# Term constant for two coupled groups of electrons

## Statement

Let an atom have, outside closed subshells, two groups of electrons in different subshells: $(n_1l_1)^{N_1}$ in a term with orbital and spin quantum numbers $L_1,S_1$, and $(n_2l_2)^{N_2}$ in a term with $L_2,S_2$. Let these parent terms be coupled to a term with total quantum numbers $L$ and $S$. Under premises P1–P4 below, the spin–orbit interaction acts within this term as $A\,\mathbf L\cdot\mathbf S$, and it shifts the level of total angular momentum $J$ by

$$\Delta E_J=\frac A2\,\bigl[J(J+1)-L(L+1)-S(S+1)\bigr]. \tag{1}$$

For $L>0$ and $S>0$ the term constant is

$$A=A_1\,c(L_1;L)\,c(S_1;S)+A_2\,c(L_2;L)\,c(S_2;S). \tag{2}$$

Here $A_1$ and $A_2$ are the constants of the two parent terms, each calculated for its group alone with the orbitals of the full configuration. With $K$ standing for $L$ or $S$, the projection coefficients are

$$c(K_1;K)=\frac12\cdot\frac{K(K+1)+K_1(K_1+1)-K_2(K_2+1)}{K(K+1)}, \tag{3}$$

and $c(K_2;K)$ follows by interchanging the indices 1 and 2. If $L=0$ or $S=0$, the term has a single level and its first-order shift is zero.

Two consequences are expressed through the one-electron spin–orbit parameters $\zeta$ defined in P2:

- The triplet formed by an $s$ electron and an electron with $l\ge1$ has $A=\zeta_l/2$.
- $A$ can be negative although both subshells are less than half filled and both parameters $\zeta$ are positive. The $^3P$ term of a $pd$ configuration has $A=(3\zeta_d-\zeta_p)/4$, which is negative for $\zeta_p>3\zeta_d$.

## Conventions and premises

Angular momenta are measured in units of $\hbar$, so that $A$ and $\zeta$ are energies. Bold letters denote vector operators, and the corresponding italic letters denote quantum numbers. The indices $\alpha,\beta,\gamma,\delta$ label Cartesian components of operators, and $k=1,2$ labels the groups. A term is a set of states that differ in $M_L=-L,\dots,L$ and $M_S=-S,\dots,S$. It is called normal if its energy rises with $J$ and inverted if its energy falls with $J$.

**P1. One configuration.** The electrons occupy orthonormal central-field spin-orbitals. All $2(2l+1)$ spin-orbitals of a subshell share one radial function $u_{nl}(r)/r$. The states considered belong to a single configuration, made of closed subshells and of two open subshells that differ in $n$, in $l$ or in both.

**P2. One-electron spin–orbit interaction.** The Hamiltonian is $H_0+H_{\rm so}$. The part $H_0$ contains the kinetic and electrostatic energies and commutes with $\mathbf L$ and $\mathbf S$. The spin-dependent part is

$$H_{\rm so}=\sum_i\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i,\qquad \xi(r)=\frac12\left(\frac{\hbar}{m_ec_0}\right)^2\frac1r\frac{dU}{dr},$$

where $U(r)$ is the potential energy of an electron in the central field, $m_e$ the electron mass and $c_0$ the speed of light. For a subshell with $l\ge1$ define

$$\zeta_{nl}=\int_0^\infty u_{nl}^2(r)\,\xi(r)\,dr. \tag{4}$$

We take $dU/dr>0$, so that $\zeta_{nl}>0$. In an $s$ subshell $\mathbf l\cdot\mathbf s$ vanishes, and we set $\zeta=0$. The parameters of the two open subshells are written $\zeta_1$ and $\zeta_2$.

**P3. Definite parent terms.** The states of the term are eigenstates of $H_0$ within the configuration, and in them each group is in one definite term of its own. If the pair $L,S$ occurs once in the configuration, this follows from the commutation of $H_0$ with $\mathbf L$ and $\mathbf S$. If it occurs more than once, P3 is an assumption.

**P4. First order.** The matrix elements of $H_{\rm so}$ that connect the term with other terms are taken to be small compared with the corresponding energy differences. The shifts are calculated in first-order degenerate perturbation theory: they are the eigenvalues of $\Pi H_{\rm so}\Pi$ within the term, where $\Pi$ is the projector on the term.

## Derivation

### Step 1. Reduction to the open subshells

Let $a_\mu^\dagger$ and $a_\mu$ create and annihilate an electron in the spin-orbital $\mu$. They obey the fermion anticommutation relations, which carry the antisymmetry of the states. In this notation

$$H_{\rm so}=\sum_{\mu,\nu}\langle\mu|\xi\,\mathbf l\cdot\mathbf s|\nu\rangle\,a_\mu^\dagger a_\nu .$$

If $\mu$ and $\nu$ lie in different subshells, $a_\mu^\dagger a_\nu$ changes the occupation numbers of these subshells. It therefore has no matrix element between two states of the same configuration. In a configuration such as $2p3p$, this removes the radial integral of $\xi$ between the $2p$ and $3p$ functions.

If $\mu$ and $\nu$ lie in the same subshell, the common radial function gives the factor $\zeta_{nl}$, which multiplies $\langle\mu|\mathbf l\cdot\mathbf s|\nu\rangle$. On a closed subshell $a_\mu^\dagger a_\nu$ acts as $\delta_{\mu\nu}$, so that its contribution is $\zeta_{nl}\sum_\alpha(\operatorname{tr}l_\alpha)(\operatorname{tr}s_\alpha)$. This is zero because each component of an angular momentum is traceless. For the same reason closed subshells contribute nothing to $\mathbf L$ and $\mathbf S$.

For an operator $f$ that acts on the angles and the spin of one electron, define the group operator

$$f^{(k)}=\sum_{\mu,\nu\in k}\langle\mu|f|\nu\rangle\,a_\mu^\dagger a_\nu ,$$

where the sum runs over subshell $k$. In particular, put $\mathbf L_k=\mathbf l^{(k)}$, $\mathbf S_k=\mathbf s^{(k)}$ and $W_k=(\mathbf l\cdot\mathbf s)^{(k)}$. Within the configuration,

$$H_{\rm so}=\zeta_1W_1+\zeta_2W_2,\qquad \mathbf L=\mathbf L_1+\mathbf L_2,\qquad \mathbf S=\mathbf S_1+\mathbf S_2. \tag{5}$$

### Step 2. Antisymmetry between the groups

The configuration is spanned by the Slater determinants $X_1^\dagger X_2^\dagger|0\rangle$. Here $|0\rangle$ is the state of the closed subshells, and $X_k^\dagger$ is a product of $N_k$ creation operators of subshell $k$ in a fixed order.

A creation operator of one subshell anticommutes with each of the two factors in a product $a_\mu^\dagger a_\nu$ of the other subshell. It therefore commutes with that product. Since also $f^{(k)}|0\rangle=0$,

$$f^{(1)}X_1^\dagger X_2^\dagger|0\rangle=[f^{(1)},X_1^\dagger]\,X_2^\dagger|0\rangle,\qquad f^{(2)}X_1^\dagger X_2^\dagger|0\rangle=X_1^\dagger\,[f^{(2)},X_2^\dagger]\,|0\rangle .$$

Each commutator on the right is a linear combination of products of creation operators of its own subshell. Its coefficients do not depend on the state of the other group.

The space of the configuration is thus the tensor product of the spaces of the two groups, and each operator $f^{(k)}$ acts on its own factor as if the other group were absent. Antisymmetry between the groups adds no exchange term to the matrix elements of the operators in (5). Antisymmetry within a group is contained in the list of terms that the group can form.

### Step 3. The projection theorem

Let $\mathbf K$ be an angular momentum, and let $\mathbf V$ be a vector operator with respect to it:

$$[K_\alpha,V_\beta]=i\sum_\gamma\epsilon_{\alpha\beta\gamma}V_\gamma .$$

Let $\Pi_K$ project on one multiplet with quantum number $K$. By the Wigner–Eckart theorem, the matrix elements of all vector operators within this multiplet are proportional to those of $\mathbf K$, and they vanish for $K=0$. For $K>0$ we therefore have $\Pi_K\mathbf V\Pi_K=\kappa\,\mathbf K\,\Pi_K$, with one number $\kappa$ for all three components.

To find $\kappa$, take the scalar product of this equation with $\mathbf K$. Because $\mathbf K$ commutes with $\Pi_K$, the result is $\Pi_K(\mathbf K\cdot\mathbf V)\Pi_K=\kappa K(K+1)\Pi_K$. Hence

$$\Pi_K\mathbf V\,\Pi_K=\frac{\langle\mathbf K\cdot\mathbf V\rangle}{K(K+1)}\,\mathbf K\,\Pi_K , \tag{6}$$

where the expectation value is taken in any state of the multiplet.

### Step 4. The constant of one group

Consider the nine operators $T_{\alpha\beta}=(l_\alpha s_\beta)^{(k)}$, for which $W_k=\sum_\alpha T_{\alpha\alpha}$. The anticommutation relations give $[f^{(k)},g^{(k)}]=[f,g]^{(k)}$. Since the orbital and spin operators of one electron commute with each other, it follows that

$$[L_{k\alpha},T_{\beta\delta}]=i\sum_\gamma\epsilon_{\alpha\beta\gamma}T_{\gamma\delta},\qquad [S_{k\alpha},T_{\delta\beta}]=i\sum_\gamma\epsilon_{\alpha\beta\gamma}T_{\delta\gamma}.$$

Thus $T$ is a vector with respect to $\mathbf L_k$ in its first index and a vector with respect to $\mathbf S_k$ in its second.

The states $|M_LM_S\rangle$ of the parent term form the product of an orbital multiplet and a spin multiplet. Suppose that $L_k>0$ and $S_k>0$. For fixed $\beta$, $M_S$ and $M_S'$, Step 3 applied to the orbital multiplet gives

$$\langle M_LM_S|T_{\alpha\beta}|M_L'M_S'\rangle=\langle M_L|L_{k\alpha}|M_L'\rangle\,\langle M_S|t_\beta|M_S'\rangle ,$$

where the last factor is the constant of proportionality, regarded as a matrix in the spin labels. Inserting this form into the second commutation relation shows that $\mathbf t$ is a vector with respect to $\mathbf S_k$. A second use of Step 3 gives $\mathbf t=\kappa_k\mathbf S_k$.

Within the parent term, therefore, $T_{\alpha\beta}$ acts as $\kappa_kL_{k\alpha}S_{k\beta}$. Let $Q_k$ be the projector on the parent term. Setting $\beta=\alpha$, summing over $\alpha$ and multiplying by $\zeta_k$ yields

$$Q_k\,\zeta_kW_k\,Q_k=A_k\,\mathbf L_k\cdot\mathbf S_k\,Q_k,\qquad A_k=\kappa_k\zeta_k . \tag{7}$$

This defines the constant $A_k$ of the group. If $L_k=0$ or $S_k=0$, both sides vanish by Step 3, and we set $A_k=0$.

### Step 5. Projection on the total orbital and spin momenta

By Step 2, the states with both parent terms fixed form a product of four multiplets, with projector $Q=Q_1Q_2$. Arrange the factors as an orbital space, built from $L_1$ and $L_2$, times a spin space, built from $S_1$ and $S_2$.

By the Clebsch–Gordan series, each $L$ from $|L_1-L_2|$ to $L_1+L_2$ occurs once in the orbital space, and each $S$ from $|S_1-S_2|$ to $S_1+S_2$ occurs once in the spin space. By P3, the term is the product of one such orbital multiplet and one such spin multiplet. Its projector factorises as $\Pi=\Pi_L\otimes\Pi_S$ and satisfies $\Pi=\Pi Q=Q\Pi$.

We may consequently insert $Q$ on both sides of $H_{\rm so}$ in $\Pi H_{\rm so}\Pi$. Equations (5) and (7) then give

$$\Pi H_{\rm so}\Pi=\sum_{k=1}^2A_k\sum_\alpha\bigl(\Pi_LL_{k\alpha}\Pi_L\bigr)\otimes\bigl(\Pi_SS_{k\alpha}\Pi_S\bigr). \tag{8}$$

The operator $\mathbf L_1$ commutes with $\mathbf L_2$, so it is a vector with respect to $\mathbf L=\mathbf L_1+\mathbf L_2$, and (6) applies to it. Squaring $\mathbf L_2=\mathbf L-\mathbf L_1$ gives the scalar product that (6) requires:

$$\mathbf L\cdot\mathbf L_1=\tfrac12\bigl(\mathbf L^2+\mathbf L_1^2-\mathbf L_2^2\bigr).$$

On the multiplet the three squares have the values $L(L+1)$, $L_1(L_1+1)$ and $L_2(L_2+1)$. Division by $L(L+1)$ produces the coefficient (3). The same argument holds for $\mathbf L_2$, $\mathbf S_1$ and $\mathbf S_2$, so that

$$\Pi_L\mathbf L_k\Pi_L=c(L_k;L)\,\mathbf L\,\Pi_L,\qquad \Pi_S\mathbf S_k\Pi_S=c(S_k;S)\,\mathbf S\,\Pi_S . \tag{9}$$

Substitution in (8) gives

$$\Pi H_{\rm so}\Pi=\Bigl[\sum_{k=1}^2A_k\,c(L_k;L)\,c(S_k;S)\Bigr]\,\mathbf L\cdot\mathbf S\;\Pi .$$

The bracket is the constant $A$ of (2). If $L=0$ or $S=0$, one factor in each product of (8) vanishes by Step 3, and the first-order shift is zero.

### Step 6. The levels

With $\mathbf J=\mathbf L+\mathbf S$ we have $\mathbf L\cdot\mathbf S=\tfrac12(\mathbf J^2-\mathbf L^2-\mathbf S^2)$. This operator is diagonal in the states of definite $J$, where $J$ runs from $|L-S|$ to $L+S$. Its eigenvalues, multiplied by $A$, are the shifts (1), which completes the proof.

Subtracting (1) for neighbouring levels gives the Landé interval rule,

$$\Delta E_J-\Delta E_{J-1}=AJ .$$

The term is therefore normal for $A>0$ and inverted for $A<0$. The trace of $\mathbf L\cdot\mathbf S$ over the term is $\sum_\alpha(\operatorname{tr}L_\alpha)(\operatorname{tr}S_\alpha)=0$. Hence the shifts, weighted with the degeneracies of their levels, sum to zero: they are measured from the centre of gravity of the term. For a triplet ($S=1$) with $L\ge1$, equation (1) becomes

$$\Delta E_{L-1}=-(L+1)A,\qquad \Delta E_L=-A,\qquad \Delta E_{L+1}=LA . \tag{10}$$

## Consequences

### Group constants for terms of highest spin

Take a group with $N_k\le2l_k$, so that its subshell is less than half filled, in a term with $S_k=N_k/2$ and $L_k>0$. Evaluate (7) in the state with $M_L=L_k$ and $M_S=S_k$. The right side gives $A_kL_kS_k$.

On the left side write $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$. The last two products change $M_S$ and have zero expectation value. Every electron in this state has $m_s=\tfrac12$, so the first product contributes $\zeta_kL_k/2$. Therefore

$$A_k=\frac{\zeta_k}{2S_k}=\frac{\zeta_k}{N_k}>0 . \tag{11}$$

These terms of a single subshell are normal. For one electron, (11) reduces to $A_k=\zeta_k$.

### Triplets of two inequivalent electrons

For $N_1=N_2=1$ we have $L_k=l_k$, $S_k=\tfrac12$ and $A_k=\zeta_k$. Each pair $L,S$ occurs once, so that P3 is satisfied. For $S=1$, equation (3) gives $c(S_1;S)=c(S_2;S)=\tfrac12$, and (2) becomes

$$A=\tfrac12\bigl[\zeta_1\,c(l_1;L)+\zeta_2\,c(l_2;L)\bigr]. \tag{12}$$

If the first electron is an $s$ electron and the second has $l_2=l\ge1$, then $L=l$. The orbital coefficients are $c(l_1;L)=0$ and $c(l_2;L)=1$, and so

$$A=\tfrac12\zeta_l .$$

By (10) the three levels $J=l-1,\ l,\ l+1$ are shifted by $-\tfrac12(l+1)\zeta_l$, $-\tfrac12\zeta_l$ and $\tfrac12l\zeta_l$.

### The sign of the constant

Adding (3) to its counterpart with the indices interchanged gives $c(K_1;K)+c(K_2;K)=1$. At most one of the two coefficients can therefore be negative. By (3), $c(l_1;L)$ is negative when

$$L(L+1)<l_2(l_2+1)-l_1(l_1+1).$$

According to (9), the mean orbital momentum of the first electron then points against $\mathbf L$, while its mean spin in a triplet points along $\mathbf S$. This electron makes a negative contribution to $A$ although $\zeta_1>0$.

Let $l_2>l_1\ge1$, and take the lowest value $L=l_2-l_1$. Then $l_2(l_2+1)-l_1(l_1+1)=L(L+2l_1+1)$, and (3) and (12) give

$$c(l_1;L)=-\frac{l_1}{L+1},\qquad c(l_2;L)=\frac{l_2+1}{L+1},\qquad A=\frac{(l_2+1)\zeta_2-l_1\zeta_1}{2(L+1)} . \tag{13}$$

This triplet is inverted when $l_1\zeta_1>(l_2+1)\zeta_2$. The positive sign found in (11) for one less than half-filled subshell thus does not carry over to two such subshells.

### The triplets of two p electrons and of a p and a d electron

Two inequivalent $p$ electrons, denoted $pp'$, form the triplets $^3S$, $^3P$ and $^3D$. The $^3S$ term has $L=0$ and is not split. A $p$ electron (group 1) and a $d$ electron (group 2) form $^3P$, $^3D$ and $^3F$. Equations (3) and (12) give the following constants.

| Configuration | Term | $c(l_1;L)$ | $c(l_2;L)$ | $A$ |
|---|---|---|---|---|
| $pp'$ | $^3P$ | $1/2$ | $1/2$ | $(\zeta_p+\zeta_{p'})/4$ |
| $pp'$ | $^3D$ | $1/2$ | $1/2$ | $(\zeta_p+\zeta_{p'})/4$ |
| $pd$ | $^3P$ | $-1/2$ | $3/2$ | $(3\zeta_d-\zeta_p)/4$ |
| $pd$ | $^3D$ | $1/6$ | $5/6$ | $(\zeta_p+5\zeta_d)/12$ |
| $pd$ | $^3F$ | $1/3$ | $2/3$ | $(\zeta_p+2\zeta_d)/6$ |

The constant of the $pd$ term $^3P$ also follows directly from its wave function. Let $|m_1,m_2\rangle$ be the determinant with both spins up and with orbital projections $m_1$ for the $p$ electron and $m_2$ for the $d$ electron. The states with $M_L=M_S=1$ are spanned by $|1,0\rangle$, $|0,1\rangle$ and $|{-1},2\rangle$.

The combination with $L=1$ is annihilated by the raising operator $L_+$. With $l_+|m\rangle=\sqrt{l(l+1)-m(m+1)}\,|m+1\rangle$, its three coefficients $x,y,z$ must satisfy $\sqrt6\,x+\sqrt2\,y=0$ and $2y+\sqrt2\,z=0$. The normalised solution is

$$|{}^3P\rangle=\frac1{\sqrt{10}}\Bigl(|1,0\rangle-\sqrt3\,|0,1\rangle+\sqrt6\,|{-1},2\rangle\Bigr).$$

Any two of these determinants differ in two spin-orbitals, so the one-electron operator $H_{\rm so}$ does not connect them. Its diagonal elements are $\tfrac12(\zeta_pm_1+\zeta_dm_2)$. The weights $\tfrac1{10},\tfrac3{10},\tfrac6{10}$ give $\langle m_1\rangle=-\tfrac12$ and $\langle m_2\rangle=\tfrac32$. The expectation value of $H_{\rm so}$ is then $(3\zeta_d-\zeta_p)/4$. It equals $AM_LM_S=A$, in agreement with the table.

The same three-dimensional space is spanned by the states with $M_L=M_S=1$ of the terms $^3P$, $^3D$ and $^3F$. The trace of $H_{\rm so}$ over this space is the same in both bases. Over the three determinants $m_1$ sums to 0 and $m_2$ sums to 3, so that

$$A({}^3P)+A({}^3D)+A({}^3F)=\tfrac32\zeta_d . \tag{14}$$

The contributions of the $p$ electron to the three constants cancel in this sum.

Equation (12) makes the constant of each $pd$ triplet linear in $\zeta_p$ at fixed $\zeta_d$, as the figure shows with $A/\zeta_d$ plotted against $\zeta_p/\zeta_d$. The constants of $^3D$ and $^3F$ are positive and rise, whereas that of $^3P$ falls and passes through zero at $\zeta_p=3\zeta_d$, beyond which this term is inverted. The sum of the three stays at $\tfrac32\zeta_d$ for every ratio.

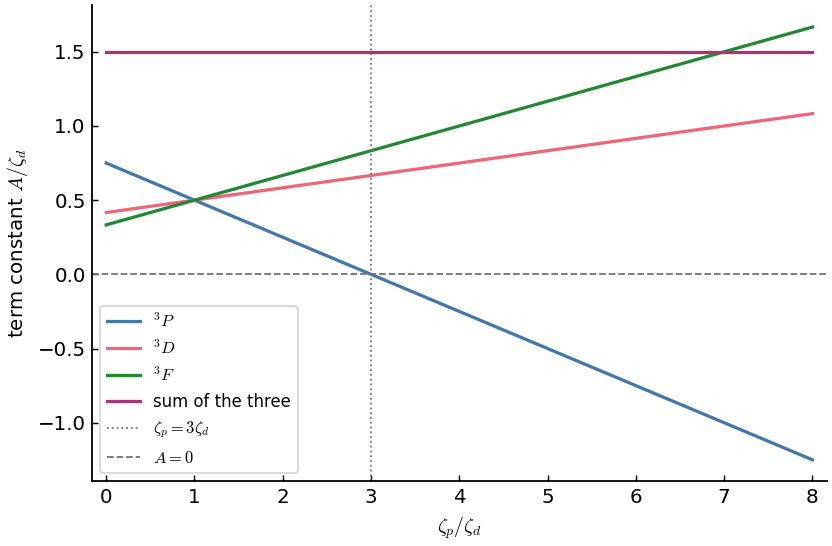

## Numerical illustration: the 2p3p and 2p3d triplets of a model carbon atom

Consider a model atom with the carbon configurations $1s^22s^22p3p$ and $1s^22s^22p3d$, and assume that it satisfies P1–P4. Energies are expressed as wavenumbers. The assumed parameters of the model are $\zeta_{2p}$ = 40 cm⁻¹ in both configurations, $\zeta_{3p}$ = 2 cm⁻¹ and $\zeta_{3d}$ = 0.04 cm⁻¹. The results below are those of this model.

The constants follow from (12), and the shifts from the centre of gravity of each term follow from (10). All entries are in cm⁻¹.

| Term | $J$ values | $A$ | $\Delta E_{L-1}$ | $\Delta E_L$ | $\Delta E_{L+1}$ |
|---|---|---|---|---|---|
| $2p3p\ {}^3P$ | 0, 1, 2 | 10.50 | -21.00 | -10.50 | 10.50 |
| $2p3p\ {}^3D$ | 1, 2, 3 | 10.50 | -31.50 | -10.50 | 21.00 |
| $2p3d\ {}^3P$ | 0, 1, 2 | -9.97 | 19.94 | 9.97 | -9.97 |
| $2p3d\ {}^3D$ | 1, 2, 3 | 3.35 | -10.05 | -3.35 | 6.70 |
| $2p3d\ {}^3F$ | 2, 3, 4 | 6.68 | -26.72 | -6.68 | 20.04 |

The two split triplets of $2p3p$ have the same positive constant and are normal. In $2p3d$ the terms $^3D$ and $^3F$ are normal, and the three constants add up to 0.06 cm⁻¹, which is $\tfrac32\zeta_{3d}$ as (14) requires.

For the $2p3d$ term $^3P$, the inversion condition that follows from (13) is $\zeta_{2p}>3\zeta_{3d}$, and the assumed parameters satisfy it. The $2p$ electron contributes -10.00 cm⁻¹ to the constant and the $3d$ electron contributes 0.03 cm⁻¹. The term is inverted, with its $J=2$ level 29.91 cm⁻¹ below its $J=0$ level, although each open subshell holds a single electron.